# Coulomb capture by a charged fibre: a result that does not depend on the flow pattern

A charged fibre in a gas stream pulls in particles of opposite charge. The gas path around the fibre is complicated, and a particle follows a mixture of that path and its own electric drift. The number of particles captured per second can nevertheless be found without solving for the flow. The derivation combines three facts: the fibre surface lets no gas through, the electric drift has zero divergence, and the particle concentration is therefore constant along each trajectory.

The result is the single-fibre efficiency

$$E=\frac{B\,|q\lambda|}{\varepsilon_0\,d_f\,U},$$

with the symbols and premises stated next.

## Premises and conventions

The fibre is long, straight and round, with diameter $d_f=2a$. Position in the plane perpendicular to it is given by polar coordinates $(r,\theta)$ centred on the axis. The gas far upstream moves in the direction $\theta=0$, so upstream lies at $\theta=\pi$ and the rear of the fibre faces $\theta=0$.

1. **Gas flow.** The velocity $\mathbf u$ is steady, lies in the plane and is incompressible, $\nabla\cdot\mathbf u=0$. Far upstream it is uniform with speed $U$. The fibre is impermeable, so $u_r=0$ at $r=a$.
2. **Fibre charge.** The fibre carries a net charge $\lambda$ per unit length, distributed symmetrically about its axis. It is isolated: no other charge or electrode contributes to the field. The gas has the permittivity $\varepsilon_0$.
3. **Particles.** Each particle is a point with charge $q$, opposite in sign to $\lambda$. The electric force is $q$ times the fibre's field. Image forces, polarisation forces, diffusion, gravity and forces between particles are left out of the model.
4. **No inertia.** The mobility $B$ is drift velocity divided by force. A particle moves with the local gas velocity plus $B$ times the electric force.
5. **Supply.** The concentration $n$ is steady and equals $n_0$ far upstream. Every trajectory that ends on the fibre starts far upstream, apart from trajectories ending at isolated points of the circumference.
6. **Capture.** A particle is captured when it reaches $r=a$, and it leaves the fibre's charge unchanged.

Let $G$ be the number of particles captured per unit time and unit fibre length. The single-fibre efficiency compares $G$ with the number that the undisturbed stream carries through a strip as wide as the fibre:

$$E=\frac{G}{n_0Ud_f}.$$

## Step 1: the electric drift

Draw a coaxial cylinder of radius $r>a$ and length $L$ around the fibre. By symmetry the field on it is radial and has one value $E_r$. Gauss's law gives

$$2\pi rL\,\varepsilon_0E_r=\lambda L
\quad\Longrightarrow\quad
E_r=\frac{\lambda}{2\pi\varepsilon_0r}.$$

The permittivity of the fibre does not appear, because the cylinder lies in the gas and encloses the net charge $\lambda L$.

The force on a particle is $qE_r$. Since $q$ and $\lambda$ have opposite signs, $q\lambda=-|q\lambda|$, and the force points inward. Multiplication by $B$ gives the radial drift velocity

$$-\frac{B|q\lambda|}{2\pi\varepsilon_0r}=-\frac{K}{2\pi r},
\qquad
K=\frac{B|q\lambda|}{\varepsilon_0}.$$

The quantity $K$ has the unit of area per time. The particle velocity is

$$\mathbf v=\mathbf u-\frac{K}{2\pi r}\,\hat{\mathbf r}.$$

## Step 2: the particle velocity has zero divergence

In polar coordinates, a radial velocity $w_r(r)$ has the divergence $(1/r)\,d(rw_r)/dr$. For the drift,

$$\frac1r\frac{d}{dr}\left(r\cdot\frac{-K}{2\pi r}\right)
=\frac1r\frac{d}{dr}\left(-\frac{K}{2\pi}\right)=0 .$$

The product $rw_r$ is constant, so its derivative vanishes everywhere outside the fibre. Together with $\nabla\cdot\mathbf u=0$ this gives

$$\nabla\cdot\mathbf v=0\qquad(r>a).$$

## Step 3: concentration is constant along a trajectory

Particles are neither created nor lost in the gas. In the steady state their flux density $n\mathbf v$ satisfies

$$0=\nabla\cdot(n\mathbf v)=n\,\nabla\cdot\mathbf v+\mathbf v\cdot\nabla n .$$

The first term on the right is zero by Step 2. Hence

$$\mathbf v\cdot\nabla n=0 .$$

This expression is the rate at which $n$ changes for an observer who moves with a particle. Each particle therefore keeps the concentration around it that it had at the start. By premise 5, trajectories ending on the fibre start where $n=n_0$. It follows that $n=n_0$ at the fibre surface, except possibly at isolated points, which contribute nothing to an integral over the circumference.

## Step 4: count the arrivals

At the surface the gas has no radial velocity, so

$$v_r(a,\theta)=0-\frac{K}{2\pi a}.$$

The arrival rate per unit area is $-n_0v_r$, with the minus sign because inward motion has negative $v_r$. Integration around the circumference gives

$$G=\int_0^{2\pi}n_0\,\frac{K}{2\pi a}\,a\,d\theta=n_0K .$$

Division by $n_0Ud_f$ yields

$$\boxed{E=\frac{K}{Ud_f}=\frac{B|q\lambda|}{\varepsilon_0d_fU}}$$

The flow entered through its zero divergence, its zero normal component at the fibre and its upstream speed. Its detailed pattern dropped out. "Flow-independent" thus refers to the pattern: $E$ still varies as $1/U$, because the reference rate $n_0Ud_f$ grows with $U$ while $G$ does not.

## Step 5: follow the trajectories in a family of flows

Premise 5 can be proved, and the result obtained a second time, for a whole family of flows. Let the gas have the stream function

$$\psi=U f(r)\sin\theta,\qquad
u_r=\frac1r\frac{\partial\psi}{\partial\theta}=\frac{Uf}{r}\cos\theta,\qquad
u_\theta=-\frac{\partial\psi}{\partial r}=-Uf'\sin\theta .$$

A velocity derived from a stream function has zero divergence. Let $f(a)=0$, which makes the fibre impermeable. Let $f'>0$ for $r>a$, and let both $f/r$ and $f'$ tend to 1 at large $r$, which makes the distant flow uniform. Two members are

$$f_1=r-\frac{a^2}{r},\qquad f_2=r\left(1-\frac{a^2}{r^2}\right)^2 .$$

The first is ideal flow that slips along the surface. The second has $f_2'(a)=0$, so the gas is at rest on the surface. It serves here as a prescribed velocity field that meets premise 1.

The radial drift is added by including a term proportional to the angle:

$$\Psi=Uf(r)\sin\theta-\frac{K\theta}{2\pi}.$$

Indeed, $(1/r)\,\partial\Psi/\partial\theta=u_r-K/(2\pi r)$ and $-\partial\Psi/\partial r=u_\theta$, which are the two components of $\mathbf v$. Since $\mathbf v\cdot\nabla\Psi=0$, each particle moves along a curve of constant $\Psi$.

**Trajectories that arrive.** Consider the upper half, $0<\theta<\pi$; the lower half is its mirror image. Choose a surface point at angle $\theta_0$. There $f=0$ and $\Psi=-K\theta_0/(2\pi)$. The curve through this point obeys

$$f(r)=\ell\,\frac{\theta-\theta_0}{\sin\theta},\qquad \ell=\frac{K}{2\pi U}.$$

Outside the fibre $f>0$, so the curve has $\theta>\theta_0$. The right-hand side has the derivative

$$\ell\,\frac{\sin\theta-(\theta-\theta_0)\cos\theta}{\sin^2\theta}.$$

For $\theta\ge\pi/2$ the numerator is positive because $\cos\theta\le0$. For $\theta<\pi/2$ it is positive because $\tan\theta>\theta>\theta-\theta_0$. Thus $f$, and with it $r$, increases steadily along the curve from the surface at $\theta=\theta_0$ to infinity as $\theta\to\pi$. That end lies upstream.

The direction of travel is toward the fibre. Outside the surface, $v_\theta=-Uf'\sin\theta$ is negative, so $\theta$ falls toward $\theta_0$. At the surface $v_r$ is negative, so the particle reaches it. Every surface point of the open upper half is therefore supplied from upstream, as premise 5 requires. The front point is supplied along the straight line $\theta=\pi$, where $v_r=-(Uf+K/2\pi)/r$ is negative.

**Where they start.** The height of a particle above the axis is $y=r\sin\theta$. Multiplying the trajectory equation by $(r/f)\sin\theta$ gives

$$y=\frac{r}{f}\,\ell(\theta-\theta_0).$$

Far upstream $r/f\to1$ and $\theta\to\pi$, so the starting height is

$$y_0=\ell(\pi-\theta_0).$$

As $\theta_0$ goes from $\pi$ at the front to 0 at the rear, $y_0$ goes from 0 to $\pi\ell=K/(2U)$. Equal intervals of starting height supply equal arcs of the fibre, so the deposit is uniform around the circumference.

**Trajectories that miss.** A particle starting at $y_0>K/(2U)$ has $\Psi=Uy_0-K/2>0$. On the upper surface $\Psi=-K\theta/(2\pi)\le0$. The two values cannot agree, so this particle does not reach the fibre.

Counting both halves, the captured strip has the width

$$w=2\cdot\frac{K}{2U}=\frac KU,$$

and $E=w/d_f$ reproduces the boxed formula for every $f$ in the family.

**What does depend on the flow.** On the axis behind the fibre, $\theta=0$, the particle velocity vanishes where $Uf/r=K/(2\pi r)$, that is, where

$$f(r_s)=\ell .$$

Closer to the fibre the drift wins and particles move back toward it. Farther away the gas carries them off. For $f_1$ the condition is $r_s^2-\ell r_s-a^2=0$, with the positive root

$$r_{s1}=\frac{\ell+\sqrt{\ell^2+4a^2}}2 .$$

Since $f_2=f_1(1-a^2/r^2)<f_1$ outside the fibre and both functions increase, $f_2$ reaches the value $\ell$ at a larger radius. The turning point shifts with the flow pattern, while the captured width stays the same.

## Consequences for filter calculations

**Rate and efficiency behave differently.** The rate $G=n_0K$ contains neither $U$ nor $d_f$. At fixed $\lambda$, doubling the gas speed leaves the number captured per second unchanged and halves $E$, because twice as many particles are offered.

**A ratio of speeds.** The drift speed at the fibre surface is $v_s=K/(\pi d_f)$. Substituting $K=\pi d_fv_s$ gives

$$E=\pi\,\frac{v_s}{U}.$$

**Efficiency above one.** If $K>Ud_f$, the captured strip is wider than the fibre and $E>1$. This is consistent with the definition, which uses the fibre diameter as a reference width and does not express a probability.

**Interrupted supply.** Suppose that a fraction $p$ of the circumference is supplied with concentration $n_0$, and the rest by trajectories from particle-free gas. The integral in Step 4 then gives $G=p\,n_0K$, and the efficiency is $p$ times the boxed value. This shows what premise 5 contributes.

**Mixed charges.** Particles do not interact in this model, so the rates of separate charge classes add. If all classes are attracted, the efficiency of the mixture is the boxed formula with $B|q|$ replaced by its average over the incoming particles. A class with the same sign of charge as the fibre has outward drift at the surface and contributes no capture.

## Numerical illustration: charged oil droplets and a split-film fibre

Corona-charged oil droplets of diameter $d_p=$ 0.3 µm approach a fibre of a split-film electret filter at $U=$ 0.1 m/s. Their upstream concentration is 1000 cm⁻³. The fibre is represented by a round, isolated model fibre with an assumed diameter of 20 µm and an assumed net line charge of magnitude 5 × 10⁻¹⁰ C/m. Each droplet carries an assumed 5 elementary charges of the opposite sign.

**Mobility.** Stokes's drag law for a slowly moving sphere, with a slip correction $C$ for the gas, gives the drag force $3\pi\mu d_pv/C$. Setting this equal to the applied force and dividing $v$ by the force yields

$$B=\frac{C}{3\pi\mu d_p}.$$

With an assumed viscosity $\mu=$ 1.8 × 10⁻⁵ kg/(m s) and an assumed $C=$ 1.5, the mobility is $B=$ 2.95 × 10¹⁰ m/(N s).

**Drift strength.** The droplet charge has the magnitude $|q|=$ 8.01 × 10⁻¹⁹ C. Hence

$$K=\frac{B|q\lambda|}{\varepsilon_0}$$

equals 1.33 × 10⁻⁶ m²/s.

**Efficiency.** Division by $Ud_f$ gives

$$E=\frac{K}{Ud_f},$$

which is **0.667** for this model fibre. The captured strip is 13.3 µm wide, narrower than the fibre. The drift speed at the surface is 0.0212 m/s, and $\pi v_s/U$ returns the same efficiency.

**Capture rate.** The fibre collects $G=n_0K=$ 1.33 droplets per second on each millimetre of its length.

**Effect of the flow pattern.** The turning point behind the fibre lies 11.1 µm from the axis in the flow $f_1$ and 13.0 µm from it in the flow $f_2$. Both flows give the same captured width of 13.3 µm and the same efficiency of 0.667.

How can two flows that lead the droplets along different paths capture strips of the same width? The plot follows the upper edge of the captured strip, the trajectory with $\theta_0=0$, from upstream to the point above the fibre axis at $x=r\cos\theta=0$, for $U=$ 0.1 m/s, $d_f=$ 20 µm and the value of $K$ found above. Near the fibre the edge lies higher in the flow $f_2$ than in $f_1$, but far upstream both curves approach the same height $K/(2U)=$ 6.67 µm, half the captured width.

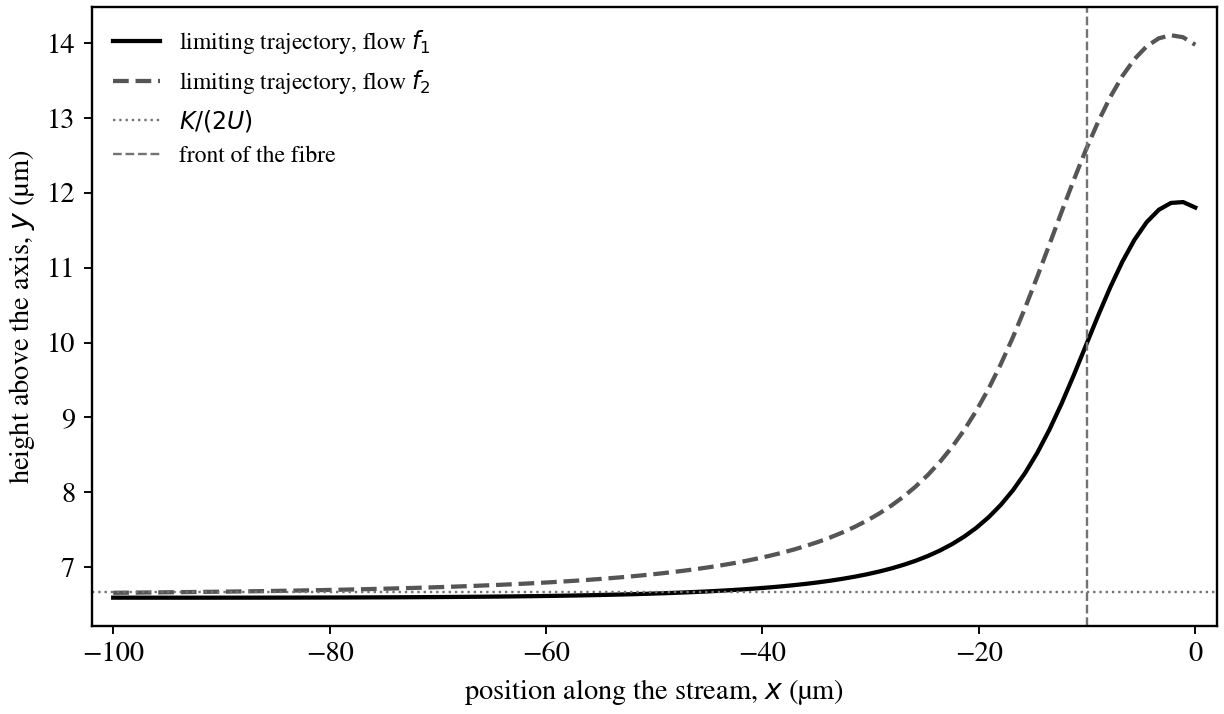

